\appendix
\section{Soft saturation in the ammonia step of TiN growth}

\subsection{Model and conventions}

A titanium chloride pulse leaves chlorine on the surface of a growing TiN film. The ammonia pulse that follows removes it by the ligand exchange
\begin{equation}
\mathrm{Ti{-}Cl} + \mathrm{NH_3} \rightarrow \mathrm{Ti{-}NH_2} + \mathrm{HCl}.
\end{equation}
Time $t$ is counted from the start of the ammonia pulse. The residual $r(t)$ is the surface chlorine still present, divided by the amount at $t=0$. The removal is $y(t)=1-r(t)$.

The model rests on four premises. The chlorine sits on two classes of sites, a majority of fraction $1-f$ and a minority of fraction $f$. The classes do not exchange chlorine, and HCl does not react back. The ammonia partial pressure $p$ is constant during the pulse and the same at every site. Each class reacts at first order in its remaining chlorine and in $p$, so that its saturation time is
\begin{equation}
\tau_i = \frac{1}{k_i\,p}, \qquad i=1,2, \qquad \tau_1<\tau_2 .
\label{eq:tau}
\end{equation}
Class 1 is the fast majority and class 2 the slow minority. Integration of the two rate equations gives
\begin{equation}
r(t) = (1-f)\,e^{-t/\tau_1} + f\,e^{-t/\tau_2}.
\label{eq:r}
\end{equation}

\subsection{The pulse time for a given residual}

Let $\varepsilon<f$ be the residual that is tolerated, and $t_\varepsilon$ the time at which $r(t_\varepsilon)=\varepsilon$. This time is unique, because $r$ falls strictly from 1 to 0. If the fast term of Eq.~(\ref{eq:r}) is dropped, the condition becomes $f e^{-t/\tau_2}=\varepsilon$, with the solution
\begin{equation}
t_{\mathrm s} = \tau_2 \ln\frac{f}{\varepsilon}.
\label{eq:ts}
\end{equation}
The error made by dropping the fast term can be bounded. Inserting $t_{\mathrm s}$ into Eq.~(\ref{eq:r}) gives
\begin{equation}
r(t_{\mathrm s}) = \varepsilon\,(1+\delta), \qquad
\delta = \frac{1-f}{\varepsilon}\left(\frac{\varepsilon}{f}\right)^{\tau_2/\tau_1}.
\label{eq:delta}
\end{equation}
Since $r(t_{\mathrm s})>\varepsilon$, the true time is later than $t_{\mathrm s}$. At that later time the fast term is smaller than $\varepsilon\delta$, so the slow term exceeds $\varepsilon(1-\delta)$. For $\delta<1$ it follows that
\begin{equation}
0 < t_\varepsilon - t_{\mathrm s} < \tau_2 \ln\frac{1}{1-\delta} \le \frac{\tau_2\,\delta}{1-\delta}.
\label{eq:bound}
\end{equation}
The phrase ``the fast part is complete'' therefore means $\delta\ll 1$. A large ratio $\tau_2/\tau_1$ secures this for a fixed $\varepsilon/f<1$. It does not do so uniformly as $\varepsilon$ approaches $f$, where $\delta$ tends to $(1-f)/f$.

\subsection{The false plateau}

Equation~(\ref{eq:r}) can be arranged around the majority fraction:
\begin{equation}
y(t) = (1-f) - (1-f)\,e^{-t/\tau_1} + f\left(1-e^{-t/\tau_2}\right).
\label{eq:y}
\end{equation}
For $\tau_1\ll t\ll\tau_2$ both corrections are small. The second lies between 0 and $ft/\tau_2$. A dose scan confined to this window levels off near $1-f$, although $y$ is still rising towards 1.

A test by doubling the dose can miss the rise. With the fast part complete, going from $t$ to $2t$ raises the removal by
\begin{equation}
y(2t)-y(t) = f\,u\,(1-u) \le \frac{f}{4}, \qquad u=e^{-t/\tau_2}.
\label{eq:double}
\end{equation}
The maximum occurs at $u=1/2$, that is at $t=\tau_2\ln 2$. A criterion that accepts any change up to $f/4$ thus accepts every pulse in this range, including pulses that leave almost the whole fraction $f$ behind.

\subsection{Reference case and question}

The reference process runs at 650 K and an ammonia partial pressure of 50 Pa, with a tolerated residual $\varepsilon=$ 0.005. The kinetic parameters are assumed: $f=$ 0.08, $\tau_1=$ 0.05 s and $\tau_2=$ 5 s. All times and removals below are results of this model. Equation~(\ref{eq:ts}) gives a required pulse of 13.9 s.

A short scan covers pulses from 0.3 s to 0.5 s. Over this range the removal goes from 0.9224 to 0.9276, a gain of 0.0052. The residual at the end of the scan is 0.0724, which is larger than the gain and larger than the tolerance. The scan looks nearly flat at a level close to $1-f=$ 0.920.

\textbf{Question.} One condition of the reference process is changed at a time:
\begin{enumerate}
\item[(a)] the ammonia pressure is doubled;
\item[(b)] the slow fraction is doubled;
\item[(c)] the tolerated residual is divided by 10;
\item[(d)] the fast sites alone become 20 times slower;
\item[(e)] the temperature is raised to 680 K at constant ammonia pressure;
\item[(f)] the slow fraction falls below the tolerated residual.
\end{enumerate}
In which direction does the required pulse time move, and by how much? How does the removal at the end of the short scan respond?

Two features of Eq.~(\ref{eq:ts}) organise the answers. The slow time $\tau_2$ multiplies the result, while $f$ and $\varepsilon$ enter through a logarithm. For small changes,
\begin{equation}
\frac{\mathrm d t_{\mathrm s}}{t_{\mathrm s}} = \frac{\mathrm d\tau_2}{\tau_2}
+ \frac{1}{\ln(f/\varepsilon)}\left(\frac{\mathrm d f}{f}-\frac{\mathrm d\varepsilon}{\varepsilon}\right).
\label{eq:sens}
\end{equation}
In the reference case the factor $1/\ln(f/\varepsilon)$ is 0.361. A small relative change of $\tau_2$ therefore weighs more than the same relative change of $f$ or $\varepsilon$.

\subsection{Change (a): ammonia pressure doubled}

\textit{Reasoning.} By Eq.~(\ref{eq:tau}) both saturation times are inversely proportional to $p$. Their ratio stays fixed, and so does $\delta$. Every event in the pulse happens in half the time, so the required pulse is halved. The exposure $p\,t_{\mathrm s}$ does not change: pressure saves time, not ammonia exposure.

\textit{Calculation.} At 100 Pa the required pulse is 6.93 s instead of 13.9 s. The exposure is 693 Pa\,s in both cases.

If the pulse is instead kept at its old length, the gain appears in the residual. The slow factor $e^{-t/\tau_2}=\varepsilon/f$ is squared, and with the fast part complete the residual becomes
\begin{equation}
r = f\left(\frac{\varepsilon}{f}\right)^2 = \frac{\varepsilon^2}{f}.
\label{eq:square}
\end{equation}
This is 3.13 × 10⁻⁴ in place of 0.005.

\subsection{Change (b): slow fraction doubled}

\textit{Reasoning.} More chlorine now sits on slow sites, so the pulse must be longer. The required time does not double. The slow population decays exponentially, and twice the population needs one more halving time to reach the same residual:
\begin{equation}
\Delta t_{\mathrm s} = \tau_2\ln 2 .
\label{eq:half}
\end{equation}
This increment does not depend on $\varepsilon$. The false plateau moves the other way: it drops by the added slow fraction.

\textit{Calculation.} For an assumed $f=$ 0.16 the required pulse is 17.3 s, an increase of 3.47 s or a factor of 1.25. The plateau level $1-f$ drops from 0.920 to 0.840.

The longer pulse can be avoided by raising the pressure. Since $t_{\mathrm s}$ is proportional to $\ln(f/\varepsilon)/p$, the old pulse length suffices at
\begin{equation}
p' = p\,\frac{\ln(f'/\varepsilon)}{\ln(f/\varepsilon)},
\label{eq:comp}
\end{equation}
where $f'$ is the new slow fraction. The result is 62.5 Pa, compared with 50 Pa before.

\subsection{Change (c): tolerated residual divided by 10}

\textit{Reasoning.} A stricter tolerance needs a longer pulse. Each further factor of 10 in the residual costs the same time, $\tau_2\ln 10$, because the slow population alone remains to be removed. The surface kinetics are unchanged, so the scan is unchanged too.

\textit{Calculation.} For $\varepsilon=$ 0.0005 the required pulse is 25.4 s. The increase is 11.5 s, and the pulse grows by a factor of 1.83.

\subsection{Change (d): fast sites 20 times slower}

\textit{Reasoning.} An increase of $\tau_1$ raises $r(t)$ at every $t>0$, so the required time must increase. Equation~(\ref{eq:ts}) does not contain $\tau_1$, and the increase can enter through $\delta$ alone. As long as $\delta\ll1$, the fast sites are empty well before the slow sites reach the tolerance. To first order in $\delta$, Eq.~(\ref{eq:bound}) limits the shift to $\tau_2\delta$. The scan responds strongly, because its pulses are now shorter than $\tau_1$.

\textit{Calculation.} The assumed new value is $\tau_1=$ 1 s, which gives $\delta=$ 1.75 × 10⁻⁴. The numerical root of $r(t)=\varepsilon$ lies 0.877 ms above $t_{\mathrm s}$, and the upper bound of Eq.~(\ref{eq:bound}) is 0.878 ms. At the end of the scan the removal falls from 0.928 to 0.370. 

\subsection{Change (e): temperature raised}

\textit{Reasoning.} Let the rate constants follow the Arrhenius law
\begin{equation}
k_i = A_i\,e^{-E_i/k_{\mathrm B}T}
\label{eq:arr}
\end{equation}
with $A_i$ independent of temperature, and let $f$ stay fixed. For $E_2>0$ heating shortens $\tau_2$ and with it the pulse. From Eqs.~(\ref{eq:tau}), (\ref{eq:ts}) and (\ref{eq:arr}),
\begin{equation}
\frac{t_{\mathrm s}(T')}{t_{\mathrm s}(T)} =
\exp\left[\frac{E_2}{k_{\mathrm B}}\left(\frac{1}{T'}-\frac{1}{T}\right)\right].
\label{eq:temp}
\end{equation}
The activation energy of the required time is that of the slow sites. The energy $E_1$ affects the early rise of the scan, and it affects $t_\varepsilon$ through $\delta$ alone. A quick estimate replaces the exponent by $-E_2(T'-T)/(k_{\mathrm B}T^2)$. This overstates the shortening, since $1/T-1/T'=(T'-T)/(TT')$ is smaller than $(T'-T)/T^2$ for $T'>T$.

\textit{Calculation.} The assumed activation energies are $E_1=$ 0.4 eV and $E_2=$ 0.9 eV. The quick estimate gives a factor of 0.476, and Eq.~(\ref{eq:temp}) gives 0.492. The required pulse falls to 6.82 s. The removal at the end of the scan rises by 0.0071.

\subsection{Change (f): slow fraction below the tolerance}

\textit{Reasoning.} With less slow chlorine the pulse becomes shorter, but Eq.~(\ref{eq:ts}) no longer gives its length. For $f<\varepsilon$ the logarithm is negative, which signals that the premise $\varepsilon<f$ is lost. The slow sites may now all keep their chlorine and the tolerance can still be met. The fast sites set the time. At $t_\varepsilon$ the slow term lies between 0 and $f$, so the fast term lies between $\varepsilon-f$ and $\varepsilon$. Hence
\begin{equation}
\tau_1\ln\frac{1-f}{\varepsilon} < t_\varepsilon < \tau_1\ln\frac{1-f}{\varepsilon-f}.
\label{eq:fast}
\end{equation}
The controlling time has switched from $\tau_2$ to $\tau_1$.

\textit{Calculation.} For an assumed $f=$ 0.004 the bounds are 0.265 s and 0.345 s. The numerical root of $r(t)=\varepsilon$ is 0.334 s, a fraction 0.0241 of the reference pulse. This pulse lies inside the range of the short scan, so the scan now contains a sufficient dose.

\subsection{Comparison of the responses}

The table collects the required pulse $t_\varepsilon$, its ratio to the reference value, and the removal $y$ at the end of the scan, at 0.5 s.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $t_\varepsilon$ (s) & Ratio & $y$ at scan end \\
\hline
Reference & 13.9 & 1 & 0.928 \\
(a) pressure doubled & 6.93 & 0.500 & 0.935 \\
(b) slow fraction doubled & 17.3 & 1.25 & 0.855 \\
(c) tolerance divided by 10 & 25.4 & 1.83 & 0.928 \\
(d) fast sites slower & 13.9 & 1.00006 & 0.370 \\
(e) temperature raised & 6.82 & 0.492 & 0.935 \\
(f) slow fraction below $\varepsilon$ & 0.334 & 0.0241 & 0.996 \\
\hline
\end{tabular}
\end{center}

Among the six changes, (d) moves the end of the scan the most and the required pulse the least. Change (c) lengthens the pulse without moving the scan at all. The size of a response in the short scan is therefore no measure of the response of the required pulse. With the fast part complete and the initial chlorine known, a plot of $\ln r$ against $t$ is a straight line of slope $-1/\tau_2$ and intercept $\ln f$, and the line meets $\ln\varepsilon$ at the pulse time of Eq.~(\ref{eq:ts}).

The plot below shows $r(t)$ on logarithmic axes for the reference case and for changes (b), (d) and (f), all at 650 K and 50 Pa, with the parameters not named in each change kept at their reference values. At the end of the short scan curve (d) lies far above the reference, yet the two curves merge before they reach the tolerance $\varepsilon$. Curve (b) reaches the tolerance somewhat later than the reference, whereas curve (f) has already crossed it within the scan.

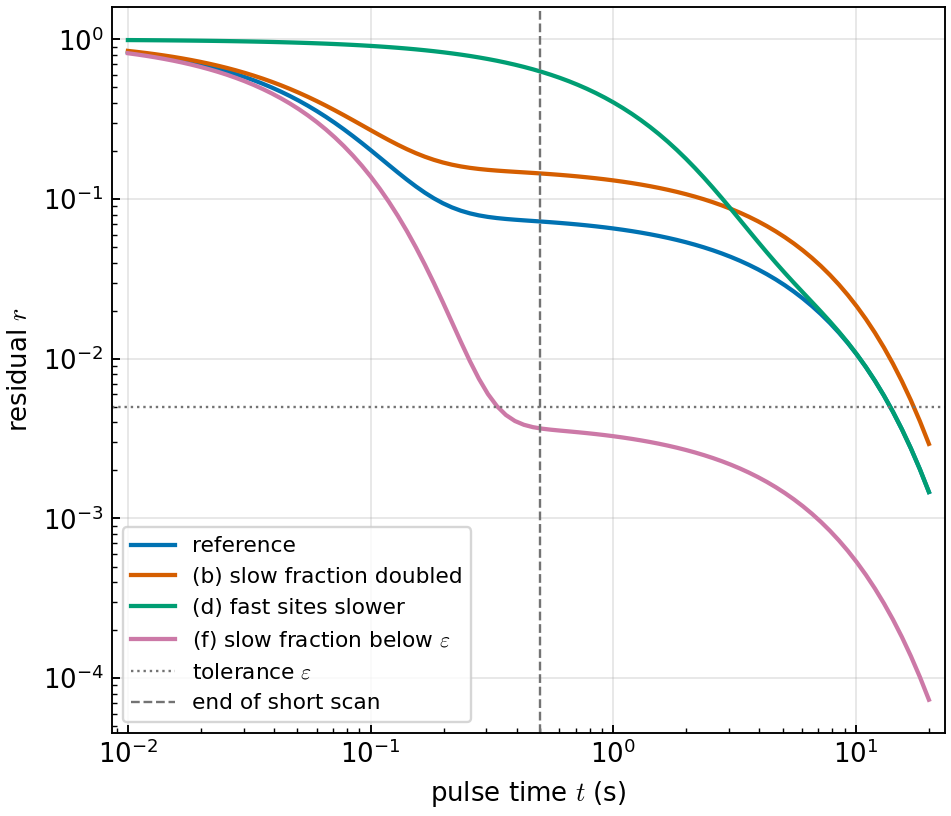

